# Worked problem: smallest open area detectable by product emission

## Statement

An oxide contact etch is monitored by counting photons in a spectrometer channel at 483.5 nm, assigned in this exercise to the etch product CO. The open fraction $f$ is the share of the wafer area on which oxide is exposed to the plasma. When the oxide clears, the CO source stops and the count rate drops. The end point is sought by comparing the counts $N_1$ and $N_2$ in two adjacent windows, each of length $T$; window 1 is the earlier.

The monitor is a model system. Its parameters are assumed as marked, and all numerical results belong to the model.

| Quantity | Symbol | Value | Status |
|---|---|---|---|
| Background count rate | $B$ | 10⁶ $\mathrm{s^{-1}}$ | assumed |
| Product signal of a fully open wafer, divided by $B$ | $\kappa$ | 0.3 | assumed |
| Relative drift noise between windows | $r$ | 0.001 | assumed |
| Window length | $T$ | 1 s | given |
| Detection threshold, in standard deviations | $z$ | 5 | given |
| Open fraction of wafer A | $f_A$ | 2 % | given |
| Open fraction of wafer B | $f_B$ | 1 % | given |

**Premises**

1. *Linear signal.* The product adds a count rate proportional to the open area, $\kappa fB$, which is constant during the etch.
2. *Sharp end point.* All openings clear at one instant, and the product emission vanishes at that instant. No window straddles it.
3. *Drift.* The background rate is $B[1+\delta(t)]$, where $\delta(t)>-1$ is a random function of zero mean. Its average over window $i$ is $\delta_i$. The drift noise is the standard deviation of the *difference* of these averages: $r^2=\operatorname{Var}(\delta_1-\delta_2)$.
4. *Counting.* For a given course of $\delta(t)$, the counts $N_1$ and $N_2$ are independent Poisson variables.
5. *Fixed drift noise.* Except in part (e), $r$ does not depend on $T$.

**Tasks**

(a) Find the mean and the variance of the normalised count difference.

(b) Derive the smallest open fraction $f_{\min}$ whose step reaches $z$ standard deviations of the background noise, and evaluate it. Bound the change caused by the shot noise of the product light.

(c) Find the limit of $f_{\min}$ for long windows. Which window does wafer A need, and which wafer B?

(d) Taking the count difference as normally distributed, find the false-alarm probability and the detection probability at $f_{\min}$. Which open fraction is detected with probability $P$ = 99 %?

(e) Let the drift be a random walk that gives the tabulated $r$ at the tabulated $T$. Find the best window and the smallest open fraction.

(f) Return to fixed $r$. Subtract a reference channel that has the same $B$ and $r$, independent counting noise and no product signal. The drift differences of the two channels have an assumed correlation coefficient $\rho$ = 0.95. Can wafer B now be detected?

## Solution

### (a) Mean and variance

Counts are pure numbers. The mean background count per window is

$n=BT$ = (10⁶ $\mathrm{s^{-1}}$)(1 s) = 1.00 × 10⁶.

Let $e_i=1$ if window $i$ lies before the end point and $e_i=0$ if it lies after. For given drift, the Poisson mean of window $i$ is the rate integrated over the window:

$$m_i=n\,(1+e_i\kappa f+\delta_i).$$

Define the normalised difference

$$d=\frac{N_1-N_2}{n}.$$

With this sign a drop in emission gives positive $d$. The drift has zero mean, so

$$\langle d\rangle=(e_1-e_2)\,\kappa f. \tag{1}$$

The mean is $\kappa f$ when the end point separates the windows, and zero when both lie on the same side of it.

For the variance use the law of total variance: the mean of the conditional variance plus the variance of the conditional mean.

- For given drift, each Poisson variance equals its mean, and independent variances add. The conditional variance of $N_1-N_2$ is $m_1+m_2$.
- Averaged over the drift, this is $n(2+j\kappa f)$, where $j=e_1+e_2$ counts the windows that contain product light.
- The conditional mean is $m_1-m_2$. Its random part is $n(\delta_1-\delta_2)$, with variance $n^2r^2$.

Hence

$$\operatorname{Var}(N_1-N_2)=n\,(2+j\kappa f)+n^2r^2 .$$

Dividing by $n^2$ gives the variance of $d$:

$$\sigma_j^2=\frac{2+j\kappa f}{BT}+r^2. \tag{2}$$

The first term is shot noise, with the 2 coming from the two windows. The second is drift. An offset common to both windows cancels in $\delta_1-\delta_2$ and does not contribute to $r$.

### (b) Smallest open fraction

**Convention.** The threshold is $z\sigma_0$, where $\sigma_0$ is the standard deviation of $d$ with background light alone. A wafer counts as detectable when its mean step reaches the threshold, $\kappa f\ge z\sigma_0$. Equality, with (2) at $j=0$, gives

$$\boxed{\,f_{\min}=\frac{z}{\kappa}\sqrt{\frac{2}{BT}+r^2}\,} \tag{3}$$

The product $BT$ has the unit $\mathrm{s^{-1}\cdot s}=1$, so both terms under the root and $f_{\min}$ are pure numbers.

**Numbers.**

- Shot-noise variance: $2/(BT)$ = 2.00 × 10⁻⁶.
- Drift variance: $r^2$ = 1.00 × 10⁻⁶.
- Standard deviation: $\sigma_0$ = 0.00173.
- Threshold: $z\sigma_0$ = 0.00866.

Therefore $f_{\min}$ = 0.00866 / 0.3 = **2.89 %**.

In counts, $N_1-N_2$ has a standard deviation $n\sigma_0$ = 1732, and the threshold is $nz\sigma_0$ = 8660. The product rate that supplies this step is $\kappa f_{\min}B$ = 8660 $\mathrm{s^{-1}}$. Both wafers lie below $f_{\min}$ at the given window.

**Shot noise of the product light.** Measure the step against $\sigma_j$ instead of $\sigma_0$. Write $x=\kappa f$, $x_0=z\sigma_0$ and $\varepsilon=jz^2/(2n)$. By (2), the condition $x=z\sigma_j$ becomes

$$x^2=x_0^2+2\varepsilon x,\qquad x=\varepsilon+\sqrt{x_0^2+\varepsilon^2}.$$

The square root is at most $x_0+\varepsilon$, and $x_0\ge z\sqrt{2/n}$. The relative change is thus bounded by

$$0\le\frac{x-x_0}{x_0}\le\frac{2\varepsilon}{x_0}\le\frac{jz}{\sqrt{2n}}. \tag{4}$$

For $BT\gg z^2$, therefore, (3) holds whichever $\sigma_j$ is chosen, to within this small bound. The largest change occurs for $j=2$. It raises the limit from 2.887 % to 2.895 %, a relative change of 0.0029, against a bound of 0.0071 from (4).

### (c) Drift floor and window length

In (3) the shot term falls as $1/T$, while the drift term stays fixed by premise 5. So $f_{\min}$ decreases monotonically with $T$ and approaches from above the floor

$$\boxed{\,f_\infty=\frac{zr}{\kappa}\,} \tag{5}$$

Here $f_\infty$ = 5 × 0.001 / 0.3 = **1.67 %**. The floor does not contain $B$: at fixed $r$ and $\kappa$, collecting more light does not lower it either.

The two noise terms are equal at the crossover time

$$T_c=\frac{2}{Br^2},$$

which is 2 / [(10⁶ $\mathrm{s^{-1}}$)(1.00 × 10⁻⁶)] = 2 s. In terms of $T_c$, equation (3) reads

$$f_{\min}=f_\infty\sqrt{1+\frac{T_c}{T}}. \tag{6}$$

For $T\ll T_c$ the limit falls as $T^{-1/2}$. For $T\gg T_c$ its relative excess over the floor tends to $T_c/(2T)$.

| $T$ (s) | $f_{\min}$ (%) | $f_{\min}/f_\infty$ |
|---|---|---|
| 0.1 | 7.64 | 4.58 |
| 1 | 2.89 | 1.73 |
| 10 | 1.83 | 1.10 |
| 100 | 1.68 | 1.01 |

Solving (6) for the window needed at a given open fraction:

$$T=\frac{T_c}{(f/f_\infty)^2-1},\qquad f>f_\infty. \tag{7}$$

**Wafer A.** Here $f_A/f_\infty$ = 1.20, so $T$ = (2 s) / 0.440 = **4.55 s**. Window 2 opens at the end point, so the decision arrives this long after the oxide clears.

**Wafer B.** Here $f_B<f_\infty$, so **no window suffices**. Even as $T\to\infty$ its step tends to $\kappa f_B/r$ = 3 standard deviations, short of the required 5.

### (d) Error probabilities

Take $d$ as normal, with mean (1) and variance (2). The upper tail of the standard normal distribution is

$$Q(a)=\frac{1}{\sqrt{2\pi}}\int_a^\infty e^{-v^2/2}\,dv=\frac12\operatorname{erfc}\frac{a}{\sqrt2}.$$

The test is one-sided: an end point is declared when $d>z\sigma_0$. This happens with probability

$$Q\!\left(\frac{z\sigma_0-\langle d\rangle}{\sigma_j}\right). \tag{8}$$

**False alarm.** With background light alone, $\langle d\rangle=0$ and $j=0$. The probability is $Q(z)$ = **2.9 × 10⁻⁷** per comparison. With both windows inside the etch of a wafer at $f_{\min}$, the mean is again zero but $j=2$. A premature end point then has probability $Q(z\sigma_0/\sigma_2)$ = 3.1 × 10⁻⁷ per comparison.

**Detection at the limit.** With the end point between the windows, $\langle d\rangle=\kappa f$ and $j=1$. At $f=f_{\min}$ the argument in (8) vanishes, and the probability is $Q(0)=1/2$. Equation (3) thus marks the open fraction at which this comparison catches half of the end points.

**Detection with probability $P$.** Define $y$ by $Q(-y)=P$; here $y$ = 2.33. By (8), the mean step must exceed the threshold by

$$u=\kappa f-z\sigma_0=y\,\sigma_1 .$$

From (2), $\sigma_1^2=\sigma_0^2+(z\sigma_0+u)/n$. Squaring gives

$$u^2-\frac{y^2}{n}\,u-y^2\left(\sigma_0^2+\frac{z\sigma_0}{n}\right)=0 .$$

The positive root yields

$$f_P=\frac1\kappa\left[z\sigma_0+\frac{y^2}{2n}+y\sqrt{\sigma_0^2+\frac{z\sigma_0}{n}+\frac{y^2}{4n^2}}\,\right]. \tag{9}$$

Numerically $f_P$ = **4.233 %**, which is 1.47 times $f_{\min}$. Setting $\sigma_1=\sigma_0$ instead gives (3) with $z$ replaced by $z+y$, and the value 4.230 %.

### (e) Random-walk drift

Replace premise 5. Let $\delta(t)$ have uncorrelated increments, with variance $q\,dt$ in a time $dt$; the constant $q$ has the unit $\mathrm{s^{-1}}$. Put the boundary between the windows at $t=0$. Then

$$\delta_2-\delta_1=\frac1T\int_0^T\left[\delta(t)-\delta(t-T)\right]dt .$$

An increment at time $t'$ enters the bracket when $t-T<t'<t$. Within $0<t<T$ this holds over a length $T-|t'|$, provided $|t'|<T$. The increment therefore carries the triangular weight $1-|t'|/T$. Variances of uncorrelated increments add:

$$r^2(T)=q\int_{-T}^{T}\left(1-\frac{|t'|}{T}\right)^2dt'=\frac{2qT}{3}. \tag{10}$$

Matching the tabulated values gives $q=3r^2/(2T)$ = 3 × 1.00 × 10⁻⁶ / (2 × 1 s) = 1.50 × 10⁻⁶ $\mathrm{s^{-1}}$.

The derivation of (3) holds at each $T$ separately, so (10) may be inserted:

$$f_{\min}(T)=\frac z\kappa\sqrt{\frac{2}{BT}+\frac{2qT}{3}} .$$

This diverges for both $T\to0$ and $T\to\infty$. The derivative of the radicand, $-2/(BT^2)+2q/3$, vanishes at one window length, where the two terms are equal:

$$T_*=\sqrt{\frac{3}{Bq}},\qquad f_*=\frac{2z}{\kappa}\left(\frac{q}{3B}\right)^{1/4}. \tag{11}$$

Units: $Bq$ is in $\mathrm{s^{-2}}$, so $T_*$ is in seconds, and $q/B$ is a pure number. The values are $T_*$ = **1.41 s** and $f_*$ = **2.80 %**.

Averaging beyond $T_*$ raises the limit. Since $f_*>f_A$, wafer A is now undetectable at every window length. More light does help, as $f_*\propto B^{-1/4}$. Setting $f_*=f_A$ at fixed $q$ and $\kappa$ requires

$$B=\frac q3\left(\frac{2z}{\kappa f_A}\right)^4,$$

which is 3.86 × 10⁶ $\mathrm{s^{-1}}$, used with a window of 0.720 s.

### (f) Reference channel

Restore premise 5. Form the normalised difference $d'$ in the reference channel and test $d-d'$. The reference contains no product signal, so the mean step remains $\kappa f$. With background light alone the variance has two parts.

- Four independent Poisson counts contribute $4/n$.
- Two drift differences, each of variance $r^2$ and with covariance $\rho r^2$, contribute $r^2+r^2-2\rho r^2=2r^2(1-\rho)$.

The criterion of part (b) gives

$$f_{\min}^{\mathrm{ref}}=\frac z\kappa\sqrt{\frac{4}{BT}+2r^2(1-\rho)},\qquad f_\infty^{\mathrm{ref}}=f_\infty\sqrt{2(1-\rho)}. \tag{12}$$

Compare the radicands of (12) and (3). The reference lowers the limit when $2/(BT)<r^2(2\rho-1)$, that is, when

$$\rho>\frac12\quad\text{and}\quad T>\frac{T_c}{2\rho-1}.$$

Here the break-even window is (2 s) / 0.900 = 2.22 s. At the given window of 1 s, (12) yields 3.37 %, above the single-channel value of 2.89 %: the added shot noise outweighs the drift removed.

The floor, however, drops to $f_\infty^{\mathrm{ref}}$ = 0.527 %, which is below $f_B$. Solving (12) for the window at $f=f_B$:

$$T=\frac{4}{B\left[(\kappa f_B/z)^2-2r^2(1-\rho)\right]}. \tag{13}$$

With the reference channel, **wafer B reaches the threshold** at $T$ = 4 / [(10⁶ $\mathrm{s^{-1}}$)(3.60 × 10⁻⁷ − 1.00 × 10⁻⁷)] = **15.4 s**.

Only the reference-channel curve falls below $f_B$ in the plot of the smallest open fraction against window length, drawn for $B$ = 10⁶ $\mathrm{s^{-1}}$, $\kappa$ = 0.3 and $z$ = 5. At fixed $r$ = 0.001, the single-channel limit (3) passes $f_A$ at 4.55 s and levels off towards $f_\infty$ = 1.67 %, while the reference limit (12), with $\rho$ = 0.95, is the lower of the two beyond 2.22 s. For a single channel with random-walk drift, $q$ = 1.50 × 10⁻⁶ $\mathrm{s^{-1}}$, the limit has its minimum at $T_*$ = 1.41 s and stays above both wafers.

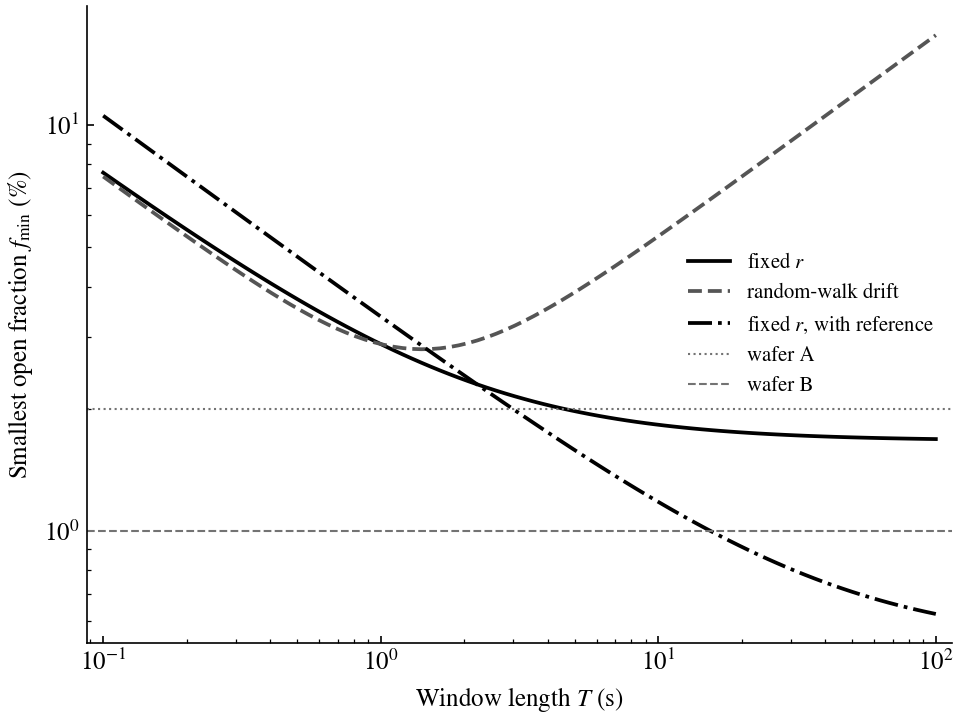

